# Response of a pulsed metal line in oxide to changes of current, time, radius and medium

## Question

A copper line deep in silicon dioxide is modelled as an infinitely long metal cylinder in an unbounded insulating medium. Its section is replaced by an equivalent circle of radius $r$ = 100 nm, which sets both the conducting area and the thermal boundary. Metal and medium start at one uniform temperature. A constant current $I$ = 20 mA flows from time zero to $t$ = 10 µs.

The metal is isothermal across its section and in perfect thermal contact with the medium, and no property depends on temperature. The following parameters are assumed, so all numerical results are those of the model:

- resistivity of the metal, $\rho$ = 2.0 × 10⁻⁸ Ω m;
- heat capacity per volume of the metal, $c_m$ = 3.5 J/(cm³ K);
- thermal conductivity of the medium, $k$ = 1.4 W/(m K);
- heat capacity per volume of the medium, $c$ = 1.6 J/(cm³ K).

**A.** Derive the surface temperature rise $\Delta T$ at the end of the pulse for $Dt\gg r^2$, where $D=k/c$. Include the first correction, and evaluate both.

**B.** Predict by reasoning the sign and approximate size of the effect of each change below. Each starts from the reference case, and the current is unchanged unless the change names or adjusts it.

1. The current is doubled.
2. The pulse is ten times longer.
3. The pulse is ten times shorter, with the current adjusted to deliver the same energy.
4. The radius is doubled, with the current adjusted to keep the power per length.
5. The radius is doubled at fixed current.
6. The radius is doubled, with the current adjusted to keep the current density.
7. The conductivity $k$ is doubled at fixed $c$.
8. The heat capacity $c$ is doubled at fixed $k$.
9. The heat capacity $c_m$ is doubled.

**C.** Calculate the effects.

**D.** Find the current that gives the reference rise with a pulse ten times longer.

## Solution

### A. The logarithmic law

The Joule power per length is $P'=\rho I^2/(\pi r^2)$. Define

$$\Theta=\frac{P'}{4\pi k},\qquad \tau=\frac{Dt}{r^2},\qquad \beta=\frac{c_m}{c}.$$

At distance $x>r$ from the axis, the temperature rise $\theta$ obeys

$$\frac{\partial\theta}{\partial t}=\frac{D}{x}\frac{\partial}{\partial x}\left(x\frac{\partial\theta}{\partial x}\right).$$

After a Laplace transformation in time, with variable $s$ and marked by a bar, the solution that vanishes far away is proportional to $K_0(x\sqrt{s/D})$. Here $K_n$ is the modified Bessel function of the second kind, and $K_0'=-K_1$. The power is either stored in the metal or conducted through its surface, so with $z=r\sqrt{s/D}$,

$$\frac{P'}{s}=\left[\pi r^2c_m s+2\pi k\,\frac{zK_1(z)}{K_0(z)}\right]\overline{\Delta T}.$$

Solving gives

$$\overline{\Delta T}=\frac{2\Theta}{s}\,\frac{K_0(z)}{zK_1(z)+\tfrac12\beta z^2K_0(z)}.$$

Long times follow from the expansion about $s=0$. Put $\ell=-\ln(z/2)-\gamma$, where $\gamma$ = 0.5772 is Euler's constant. The series $K_0=\ell+\tfrac14z^2(\ell+1)+\dots$ and $zK_1=1-\tfrac12z^2(\ell+\tfrac12)+\dots$ give

$$\overline{\Delta T}=\Theta\left\{\frac{2\ell}{s}+\frac{r^2}{D}\left[\tfrac12+\ell+(1-\beta)\ell^2\right]+\dots\right\}.$$

With $L=\ln(4\tau)-\gamma$, the terms $2\ell/s$ and $4\ell^2/s$ are the transforms of $L$ and $L^2-\pi^2/6$. For $t>0$, multiplication by $s$ corresponds to a time derivative, so $\ell$ inverts to $1/(2t)$, $\ell^2$ inverts to $L/(2t)$, and the constant contributes nothing. The leading term is the logarithmic law

$$\boxed{\Delta T=\Theta L=\frac{P'}{4\pi k}\left[\ln\frac{4Dt}{r^2}-\gamma\right]}\tag{1}$$

and the next term multiplies it by $1+\varepsilon$, where

$$\varepsilon=\frac{1+(1-\beta)L}{2\tau L}.\tag{2}$$

Equation (1) therefore holds under the stated premises for $\tau\gg1$ and $\tau\gg\beta$.

In the reference case $P'$ = 255 W/m, $D$ = 8.75 × 10⁻⁷ m²/s, $\tau$ = 875 and $\beta$ = 2.19. Then $\Theta$ = 14.5 K and $L$ = 7.58, so that $\Delta T$ = **109.8 K**, with $\varepsilon$ = −0.060 %.

### B. Prediction by reasoning

A cylindrical shell of unit length has the thermal resistance $dx/(2\pi kx)$. Equation (1) equals the steady drop across all shells from $r$ to an effective heated radius $b$:

$$\Delta T=\frac{P'}{2\pi k}\ln\frac br,\qquad b=2e^{-\gamma/2}\sqrt{Dt}.$$

In the reference case $b$ = 4.43 µm. A change acts in direct proportion through $P'/k$, and logarithmically through $b/r$. Marking new values with an asterisk,

$$\frac{\Delta T^*}{\Delta T}=\frac{\Theta^*}{\Theta}\left[1+\frac{\ln(\tau^*/\tau)}{L}\right].\tag{3}$$

Doubling $\tau$ adds $(\ln2)/L$, about 1/11, to the bracket, and a factor of ten adds about 3/10. Dividing $\tau$ by these factors subtracts the same amounts.

1. **Double current: hotter.** The power is quadrupled and $b/r$ is unchanged, so the ratio is 4.

2. **Longer pulse: hotter.** The heat spreads farther and crosses additional shells, each of lower resistance than an inner shell of equal thickness. The ratio is about 13/10.

3. **Shorter pulse of equal energy: hotter.** The power is ten times larger, while the heated radius shrinks. At fixed energy $\partial\ln\Delta T/\partial\ln t=-1+1/L$, which is negative because $L>1$, so the power dominates. The ratio is about 7.

4. **Double radius at fixed power: cooler.** The shells between $r$ and $2r$ are removed from the heat path, and $\tau$ is halved twice. The ratio is about 9/11.

5. **Double radius at fixed current: cooler.** The electrical resistance, and with it the power, falls to a quarter. This acts in the same direction as the effect in case 4, and the ratio is about 1/5.

6. **Double radius at fixed current density: hotter.** The power grows as $r^2$, so $\partial\ln\Delta T/\partial\ln r=2-2/L>0$. The ratio is four times that of case 4, about 36/11.

7. **Double $k$: cooler, by less than half.** Every shell has half its former resistance, but the doubled diffusivity enlarges $b$. The net sensitivity is $\partial\ln\Delta T/\partial\ln k=-1+1/L<0$, and the ratio is about 6/11.

8. **Double $c$: cooler.** The prefactor is unchanged, while the halved diffusivity reduces $b$. The ratio is about 10/11.

9. **Double $c_m$: slightly cooler.** Equation (1) does not contain $c_m$. By that equation the metal stores heat at the rate $\pi r^2c_m\Theta/t=P'\beta/(4\tau)$. Extra storage withholds heat from the medium and lowers the rise by a fraction of order $\beta/\tau$.

### C. Calculation

The table gives the ratio from equation (3), the new rise from equation (1), and the correction from equation (2) at the new parameters.

| Case | $\Theta^*/\Theta$ | $\tau^*/\tau$ | Ratio | $\Delta T^*$ (K) | Change (K) | $\varepsilon$ (%) |
|---|---|---|---|---|---|---|
| 1 | 4 | 1 | 4 | 439.1 | +329.3 | −0.060 |
| 2 | 1 | 10 | 1.30 | 143.1 | +33.3 | −0.0062 |
| 3 | 10 | 1/10 | 6.96 | 764.4 | +654.6 | −0.57 |
| 4 | 1 | 1/4 | 0.817 | 89.7 | -20.1 | −0.23 |
| 5 | 1/4 | 1/4 | 0.204 | 22.4 | -87.3 | −0.23 |
| 6 | 4 | 1/4 | 3.27 | 358.8 | +249.0 | −0.23 |
| 7 | 1/2 | 2 | 0.546 | 59.9 | -49.9 | −0.030 |
| 8 | 1 | 1/2 | 0.909 | 99.7 | -10.0 | 0.0059 |

All signs and sizes agree with the predictions, and $|\varepsilon|$ is below 1 % in every row. Cases 4 to 6 share one geometry, so the sign of the response to a larger radius is set by the electrical quantity held fixed.

The radius is varied in the figure, which shows the rise from equation (1) at $t$ = 10 µs with the materials unchanged; the three curves cross at the reference case, $r$ = 100 nm and $\Delta T$ = 109.8 K. At fixed power per length the rise falls only logarithmically as the radius grows. The power multiplies this slow decline by a factor proportional to $1/r^2$ at fixed current, which steepens it, and to $r^2$ at fixed current density, which reverses it.

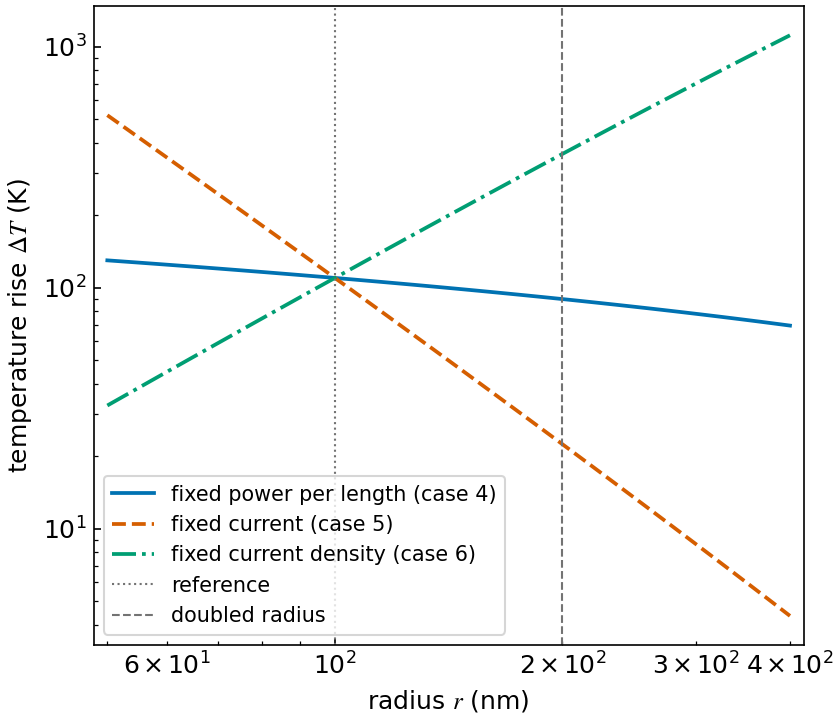

For case 9, replacing $\beta$ by $2\beta$ in equation (2) gives, to first order,

$$\frac{\Delta T^*-\Delta T}{\Delta T}=-\frac{\beta}{2\tau}.$$

This is −0.125 %, or −0.14 K.

### D. Current for an unchanged rise

At fixed radius and materials, $\Delta T\propto I^2L$. A pulse ten times longer increases $L$ by about 3/10, so the current must fall, by about one eighth. Setting the ratio in equation (3) to one gives

$$I^*=I\sqrt{\frac{L}{L+\ln10}}.$$

The required current is **17.5 mA**, a reduction of 12.4 %.